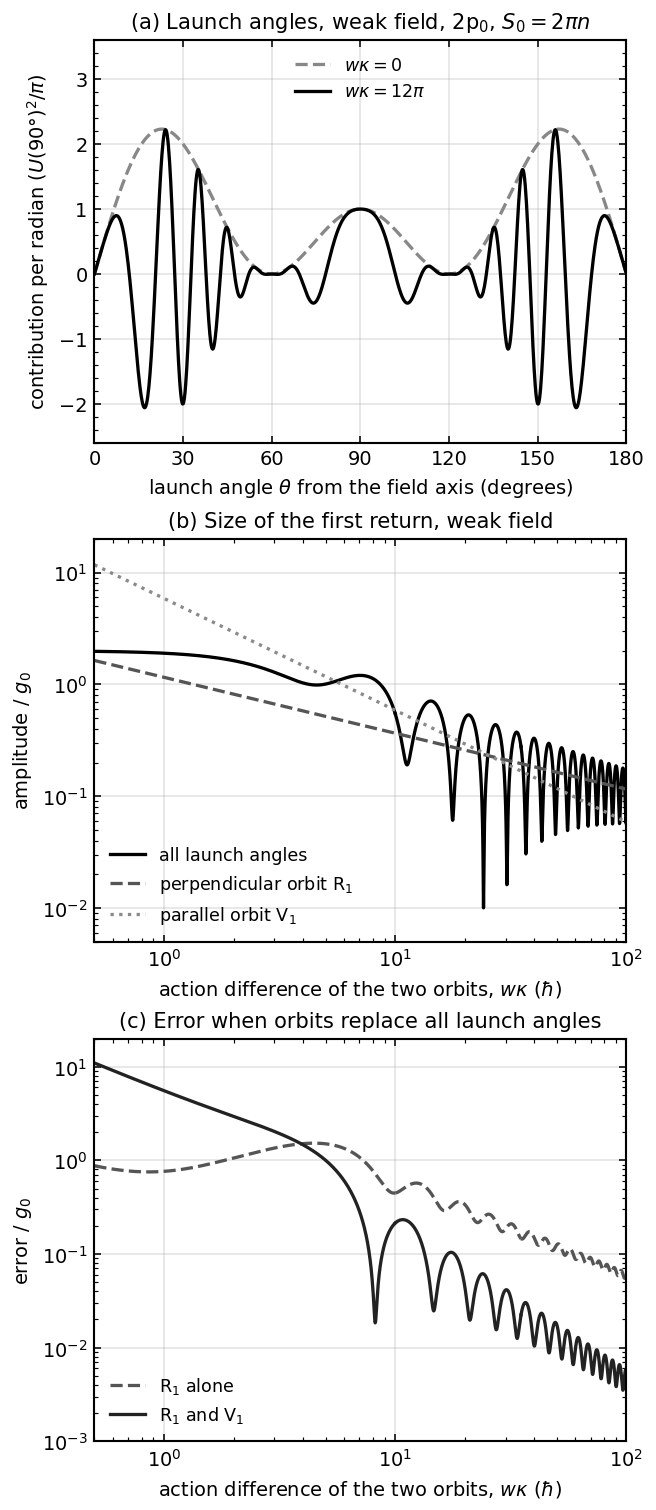

**Figure 1. Two closed orbits emerge from a continuum of launch angles.** First return of the electron wave in photoabsorption from hydrogen 2p₀, with light polarized along a weak magnetic field; semiclassical calculation to first order in the field-induced action shift. (a) Contribution of each launch angle $\theta$ to the absorption; $U(\theta)$ is the emitted amplitude, and the field-free return action $S_0$ is a whole number $n$ of cycles. (b) Amplitude of the resulting oscillation, relative to the smooth absorption $g_0$, from all angles and from the orbits perpendicular (R₁) and parallel (V₁) to the field. (c) Magnitude of the complex error when orbits replace the integral over angles. The action difference between the orbits is $w\kappa$, with $w=(B_0/B)^{1/3}$, $B_0=235052$ T, and $\kappa$ the scaled difference.

Without a field-induced shift, every launch angle returns in phase (Fig. 1a, dashed). The field lowers the return action by $w\kappa\sin^2\theta$, so neighbouring angles cancel except where this shift is stationary: at 90° and on the axis. The flat stretches near 60° and 120° have another origin, since there the source emits nothing. On the solid curve, the zeros nearest 90° lie about as far from 90° as the first zero after 0° lies from the axis. Both distances shrink as $(w\kappa)^{-1/2}$, but the solid angle near the axis shrinks as the square of its angular width. The perpendicular contribution therefore falls as $(w\kappa)^{-1/2}$, the parallel one as $(w\kappa)^{-1}$.

These power laws are the straight lines in Fig. 1b. The source emits nine times more intensity per solid angle along the axis than at 90°, which gives V₁ an early lead. Including both axial directions, the lines meet when $9/(w\kappa)=\sqrt{\pi/(w\kappa)}$, or $w\kappa=81/\pi\approx26$. The deepest minimum of the solid curve lies close to this crossing: nearly equal contributions arrive there almost in antiphase. At the left edge, by contrast, the full amplitude levels off while both orbit terms keep rising. Nearly all angles still act together, and treating the two orbits as separate contributions counts more wave than returns.

Figure 1c shows when the two orbits can stand in for all angles. Where the error curves cross, near $w\kappa=4$, both errors are about $1.5\,g_0$, larger than the full amplitude itself: neither description works yet. To the right, V₁ supplies much of what R₁ misses, and the peaks of the two-orbit error fall faster than either orbit line in Fig. 1b. The peak near $w\kappa=11$ is still about two thirds of R₁'s contribution; the one near 37 is less than a fifth of either orbit's. The orbits leave the nucleus 90° apart throughout. What isolates them is an action difference of many $\hbar$, large enough for the angles between them to cancel.